# At what temperature does a fixed-time hydrogen anneal leave the fewest bare interface defects?

## Question

I am planning a 60 s rapid anneal of an oxidised silicon wafer in pure hydrogen. Molecular hydrogen dissolved in the oxide caps the bare defects at the Si–SiO₂ interface, and heat removes hydrogen from the capped ones. If I anneal too cold, the capping does not finish in time. If I anneal too hot, the balance between capping and removal shifts towards bare defects.

My model has one activation energy $E_f$ for capping and one energy $E_d>E_f$ for removal. The dissolved concentration $[\mathrm{H_2}]$ is constant and all defects start bare. I write $K=k_f[\mathrm{H_2}]$ and $r=k_d/K$, and $r$ is small. My notes say that the residual defect fraction is least when

$$(E_d-E_f)\,r=E_f\,Kt\,e^{-Kt},\qquad Kt>1 .$$

Can someone derive this in two independent ways, and say what each way assumes?

## Answer

### The model and its symbols

Let $D$ be a bare defect and $DH$ a capped one. The two reactions are

$$D+\mathrm{H_2}\xrightarrow{k_f}DH+\mathrm H,\qquad DH\xrightarrow{k_d}D+\mathrm H .$$

The hydrogen atoms on the right take no further part. The wafer is at temperature $T$ for a time $t$, and nothing reacts before or after this hold. The rate constants are

$$k_f=A_f e^{-\beta E_f},\qquad k_d=A_d e^{-\beta E_d},\qquad \beta=\frac1{k_BT},$$

with prefactors independent of temperature and $E_d>E_f>0$. The concentration $[\mathrm{H_2}]$ depends on neither time nor temperature.

Four abbreviations shorten the algebra:

$$\lambda=K+k_d,\qquad x=\lambda t,\qquad q=\frac{k_d}{\lambda}=\frac{r}{1+r},\qquad m=\frac{E_d-E_f}{E_f}.$$

They imply $K=(1-q)\lambda$ and $k_d=q\lambda$. The bare fraction after a running time $\tau$ is $u(\tau)$, with $u(0)=1$. The quantity to minimise over $T$, at fixed $t$, is $u(t)$.

Both routes lead first to a condition that holds for any $r$,

$$E_f\,x e^{-x}=(E_d-E_f)\,q\,\bigl[1-(1+x)e^{-x}\bigr],$$

which I call the full condition. The condition in your notes, the short condition, is its limit for a small floor.

### Route 1: solve the rate equation and differentiate

**Step 1: the residual fraction.** Capping removes bare defects at the rate $Ku$, and removal of hydrogen creates them at the rate $k_d(1-u)$. Hence

$$\frac{du}{d\tau}=-Ku+k_d(1-u)=k_d-\lambda u .$$

Multiplication by $e^{\lambda\tau}$ gives $d(e^{\lambda\tau}u)/d\tau=k_de^{\lambda\tau}$. Integration from $0$ to $t$ with $u(0)=1$ gives

$$u(t)=q+(1-q)e^{-x}.$$

The first term is the floor, which is reached after a long time. The second is what the capping has not yet dealt with.

**Step 2: the slopes.** It is convenient to differentiate with respect to $\beta$. The Arrhenius forms give $dK/d\beta=-E_fK$ and $dk_d/d\beta=-E_dk_d$, so that $dr/d\beta=-(E_d-E_f)r$. Since $dq/dr=1/(1+r)^2$ and $r/(1+r)^2=q(1-q)$,

$$\frac{dq}{d\beta}=-(E_d-E_f)\,q(1-q).$$

For $x=(K+k_d)t$,

$$\frac{dx}{d\beta}=-(E_fK+E_dk_d)t=-x\bigl[E_f+(E_d-E_f)q\bigr].$$

**Step 3: the slope of the residual fraction.** The chain rule gives

$$\frac{du}{d\beta}=(1-e^{-x})\frac{dq}{d\beta}-(1-q)e^{-x}\frac{dx}{d\beta}.$$

Inserting the two slopes and collecting the terms in $E_d-E_f$ yields

$$\frac{du}{d\beta}=(1-q)\Bigl\{E_f\,xe^{-x}-(E_d-E_f)\,q\bigl[1-(1+x)e^{-x}\bigr]\Bigr\}.$$

The factor $1-q$ is positive, so a stationary point requires the braces to vanish. That is the full condition.

**Step 4: the stationary point is the minimum.** Take the factor $E_fxe^{-x}$ out of the braces:

$$\frac{du}{d\beta}=(1-q)E_f\,xe^{-x}(1-G),\qquad G=m\,q\,\frac{e^x-1-x}{x}.$$

The series

$$\frac{e^x-1-x}{x}=\frac{x}{2!}+\frac{x^2}{3!}+\frac{x^3}{4!}+\cdots$$

increases with $x$. On heating, $x$ increases because both rates do, and $q$ increases because $E_d>E_f$. Therefore $G$ increases with temperature and equals 1 at no more than one temperature.

Since $du/dT$ has the opposite sign to $du/d\beta$, the residual fraction falls with temperature while $G<1$ and rises once $G>1$. If $G$ passes through 1 within the available range of temperature, the crossing is the lowest point of the whole range.

**Step 5: the small floor.** At the optimum $G=1$, which means

$$q=\frac{x}{m(e^x-1-x)} .$$

The right-hand side decreases as $x$ increases. Let $r$ at the optimum tend to zero with the two energies fixed. Then $q\to0$, and the last equation forces $x\to\infty$.

Now put $q=r/(1+r)$ and $x=(1+r)Kt$ into the full condition and solve for the ratio of the two sides of the short one:

$$\frac{(E_d-E_f)\,r}{E_f\,Kt\,e^{-Kt}}=\frac{(1+r)^2e^{-rKt}}{1-(1+x)e^{-x}} .$$

The exponent on the right is $rKt=k_dt=qx$. By the equation for $q$,

$$qx=\frac{x^2}{m(e^x-1-x)}\longrightarrow0 .$$

The numerator and the denominator of the ratio both tend to 1. The leading-order condition is thus

$$(E_d-E_f)\,r=E_f\,Kt\,e^{-Kt}.$$

**Step 6: which solution to take.** The function $ze^{-z}$ rises up to $z=1$ and falls beyond it, so a given value of $Kte^{-Kt}$ below $1/e$ belongs to two values of $Kt$. Step 5 showed that $x\to\infty$ at the optimum. Since $Kt=x/(1+r)$, the minimum belongs to the solution with $Kt>1$.

### Route 2: count the random events that decide the outcome

This route follows one defect. It neither solves a differential equation nor differentiates a formula for $u$ with respect to temperature.

**Step 1: marks on a time line.** Give the defect two independent Poisson processes. "Cap" marks arrive at the rate $K$ and "strip" marks at the rate $k_d$. A cap mark leaves the defect capped, whatever it was before, and a strip mark leaves it bare. A bare defect then becomes capped at the rate $K$ and a capped one becomes bare at the rate $k_d$, as the reactions require.

The state at any moment is set by the latest mark. If there has been no mark, the defect is still bare.

**Step 2: the probability of being bare.** Marks of either kind arrive at the total rate $\lambda$. Up to time $\tau$ there is no mark with probability $e^{-\lambda\tau}$. The latest mark is a strip mark of age between $a$ and $a+da$ with probability $k_d\,da\,e^{-\lambda a}$. Hence the defect is bare with probability

$$B(\tau)=e^{-\lambda\tau}+\int_0^\tau k_de^{-\lambda a}\,da=q+(1-q)e^{-\lambda\tau}.$$

**Step 3: heat adds marks.** Raise the temperature by a small $\delta T$ and set $\varepsilon=\delta T/(k_BT^2)$. The rates grow by

$$\delta K=E_fK\varepsilon,\qquad \delta k_d=E_dk_d\varepsilon .$$

Independent Poisson processes add to a Poisson process whose rate is the sum. The hotter anneal is therefore the old set of marks plus a few independent extra ones. The probability of two or more extra marks is of order $\varepsilon^2$, so to first order one extra mark at a time is enough.

**Step 4: when an extra mark matters.** Consider an extra mark that falls a time $a$ before the end. It has an effect at the end if no ordinary mark follows it, which has probability $e^{-\lambda a}$. In that case the defect would have ended in the state it had at time $t-a$.

- An extra cap mark turns a bare ending into a capped one if the defect was bare at $t-a$.
- An extra strip mark turns a capped ending into a bare one if the defect was capped at $t-a$.

Ordinary marks before and after $t-a$ are independent, so the probabilities multiply. The change in the probability of a bare ending is

$$\delta B=-\delta K\int_0^te^{-\lambda a}B(t-a)\,da+\delta k_d\int_0^te^{-\lambda a}\bigl[1-B(t-a)\bigr]da .$$

**Step 5: the two integrals.** With $B(t-a)=q+(1-q)e^{-\lambda(t-a)}$,

$$\int_0^te^{-\lambda a}B(t-a)\,da=\frac{q(1-e^{-x})+(1-q)xe^{-x}}{\lambda},$$

$$\int_0^te^{-\lambda a}\bigl[1-B(t-a)\bigr]da=\frac{(1-q)\bigl[1-(1+x)e^{-x}\bigr]}{\lambda}.$$

**Step 6: the balance.** At the optimum the gain from extra cap marks equals the loss from extra strip marks. Insert $K=(1-q)\lambda$ and $k_d=q\lambda$, and cancel $\varepsilon(1-q)$:

$$E_f\bigl[q(1-e^{-x})+(1-q)xe^{-x}\bigr]=E_d\,q\bigl[1-(1+x)e^{-x}\bigr].$$

The bracket on the left equals $q[1-(1+x)e^{-x}]+xe^{-x}$. Moving its first part to the right gives

$$E_f\,xe^{-x}=(E_d-E_f)\,q\,\bigl[1-(1+x)e^{-x}\bigr].$$

The terms have a direct meaning. The number of marks in the time $t$ is Poisson distributed with mean $x$, so $xe^{-x}$ is the probability of one mark and $1-(1+x)e^{-x}$ that of two or more.

**Step 7: the small floor, by bounds.** Let $P_2=1-(1+x)e^{-x}$. Being a probability, $P_2\le1$, so the balance gives $xe^{-x}\le mq$. When $q\to0$, $x$ must then tend either to zero or to infinity.

Zero is excluded. Since $P_2=\int_0^xze^{-z}dz\le x^2/2$, the balance also gives $e^{-x}\le mqx/2$. For $x\to0$ the left side would tend to 1 and the right side to 0.

So $x\to\infty$ and $P_2\to1$, and the balance becomes $mq\simeq xe^{-x}$, where $\simeq$ means that the ratio tends to 1. The expected number of strip marks is $k_dt=qx\simeq x^2e^{-x}/m$, which tends to zero. Because $x=Kt+k_dt$, this allows $xe^{-x}$ to be replaced by $Kte^{-Kt}$, and $q$ by $r$. The result is again

$$(E_d-E_f)\,r=E_f\,Kt\,e^{-Kt},\qquad Kt>1 .$$

**Step 8: minimum.** The balance of step 6, divided by $E_fxe^{-x}$, compares 1 with $mqP_2e^{x}/x$. Here $P_2e^x/x=x/2!+x^2/3!+\cdots$ increases with $x$, and both $q$ and $x$ increase on heating. The gain thus exceeds the loss below the balance temperature and falls short of it above. The balance marks a minimum.

### What the condition says about your anneal

No measured constants enter here. The following values are assumed parameters of a model interface, and the temperatures below belong to that model.

| Quantity | Assumed value |
|---|---|
| $[\mathrm{H_2}]$ | 10¹⁷ cm⁻³ |
| $A_f$ | 10⁻⁷ cm³ s⁻¹ |
| $E_f$ | 1.5 eV |
| $A_d$ | 10¹³ s⁻¹ |
| $E_d$ | 2.5 eV |

For $t=$ 60 s, the full condition gives an optimum at 707.6 K. There $Kt=$ 12.4 and $r=$ 7.54 × 10⁻⁵. The short condition gives a temperature that differs by 0.0017 K.

The next table compares the optimum with anneals 30 K colder and hotter. The last column is $u(t)=q+(1-q)e^{-x}$.

| $T$ (K) | $Kt$ | $r$ | Residual fraction |
|---|---|---|---|
| 677.6 | 4.18 | 3.65 × 10⁻⁵ | 0.0154 |
| 707.6 | 12.4 | 7.54 × 10⁻⁵ | 7.94 × 10⁻⁵ |
| 737.6 | 33.8 | 1.47 × 10⁻⁴ | 1.47 × 10⁻⁴ |

In this model, the colder anneal leaves more bare defects than the hotter one.

The residual fraction $u(t)$ is plotted against temperature for a hold of 60 s and the assumed values above, together with the floor $q$. On the cold side $u(t)$ lies far above the floor and falls steeply on heating. Beyond the optimum at 707.6 K it follows the floor, which rises much more gently.

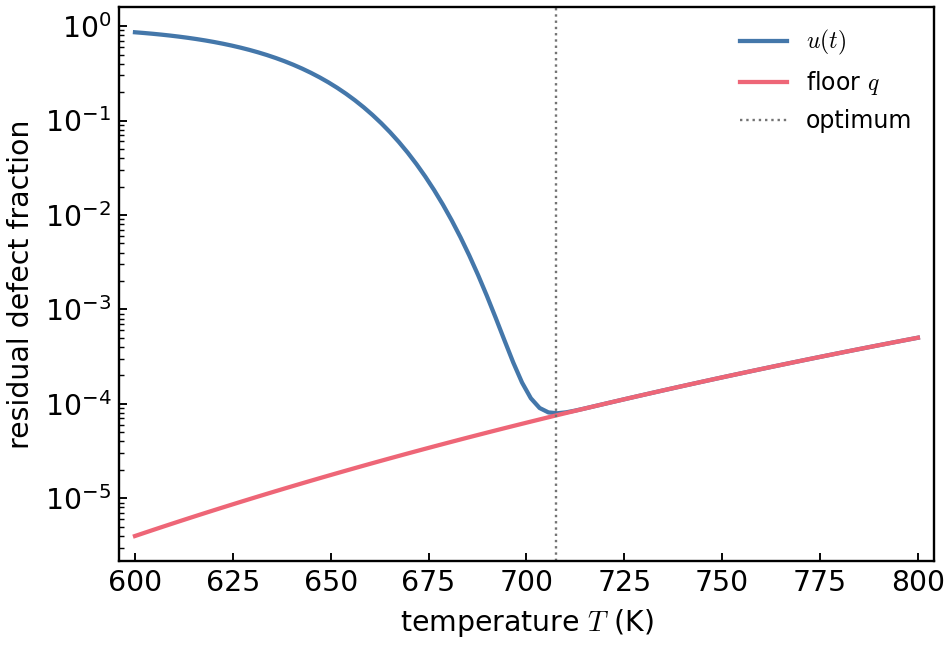

**The residual at the optimum.** For a small floor, $u\simeq r+e^{-Kt}$. The short condition turns the second term into $mr/(Kt)$, so

$$u_{\min}\simeq r\left(1+\frac{E_d-E_f}{E_f\,Kt}\right).$$

The unfinished capping contributes $m/(Kt)=$ 0.0537 times the floor in the model. The best anneal therefore does not make the two contributions equal. It makes their slopes with temperature cancel.

**How the optimum moves.** Take the logarithm of the short condition:

$$\ln(mr)-\ln(Kt)+Kt=0 .$$

Its left side changes with temperature at the rate $S/(k_BT^2)$, where

$$S=(E_d-E_f)+E_f(Kt-1)=E_d-2E_f+E_fKt .$$

This is positive for $Kt>1$. Changing one parameter at a time and restoring the equation by a shift of temperature gives

$$\frac{\partial T}{\partial\ln t}=-\frac{k_BT^2(Kt-1)}{S},\qquad
\frac{\partial T}{\partial\ln[\mathrm{H_2}]}=-\frac{k_BT^2(Kt-2)}{S},\qquad
\frac{\partial T}{\partial\ln A_d}=-\frac{k_BT^2}{S}.$$

The $2$ in the middle formula arises because hydrogen raises $Kt$ and also lowers $r$. For the model, the optimum drops by 27.2 K per unit of $\ln t$, by 24.8 K per unit of $\ln[\mathrm{H_2}]$ and by 2.38 K per unit of $\ln A_d$.

These are slopes at the optimum. For a large change, solve the condition again. With a hold of 600 s in place of 60 s, the full condition puts the optimum at 649.9 K, and the residual fraction there is 1.84 × 10⁻⁵.

### What each route assumes

**Both routes** use these premises:

- one value each of $E_f$ and $E_d$, with $E_d>E_f>0$, and prefactors independent of temperature
- a dissolved concentration $[\mathrm{H_2}]$ independent of time and temperature
- a constant temperature during the hold and no reaction outside it
- defects that are all bare at the start
- released hydrogen atoms that take no further part
- for the short condition, a value of $r$ at the optimum that tends to zero at fixed energies.

**Route 1** further assumes that the average bare fraction obeys the linear rate equation. It needs no statement about when an individual defect reacts. It uses the smooth dependence of $K$ and $k_d$ on temperature to differentiate the solution.

**Route 2** further assumes that the events at one defect have no memory: their numbers in separate time intervals are independent and their rates are constant. This is a stronger premise than the averaged rate equation. Different defects need not be independent of each other, because the mean bare fraction is the average of their individual probabilities in any case.

The premise about dissolved hydrogen can be relaxed in one simple way. Suppose $[\mathrm{H_2}]\propto e^{-\beta H}$ with a constant heat of solution $H$. Then $dK/d\beta=-(E_f+H)K$, and $E_f+H$ replaces $E_f$ throughout both derivations, provided that $E_d>E_f+H>0$. The short condition becomes

$$(E_d-E_f-H)\,r=(E_f+H)\,Kt\,e^{-Kt},\qquad Kt>1 .$$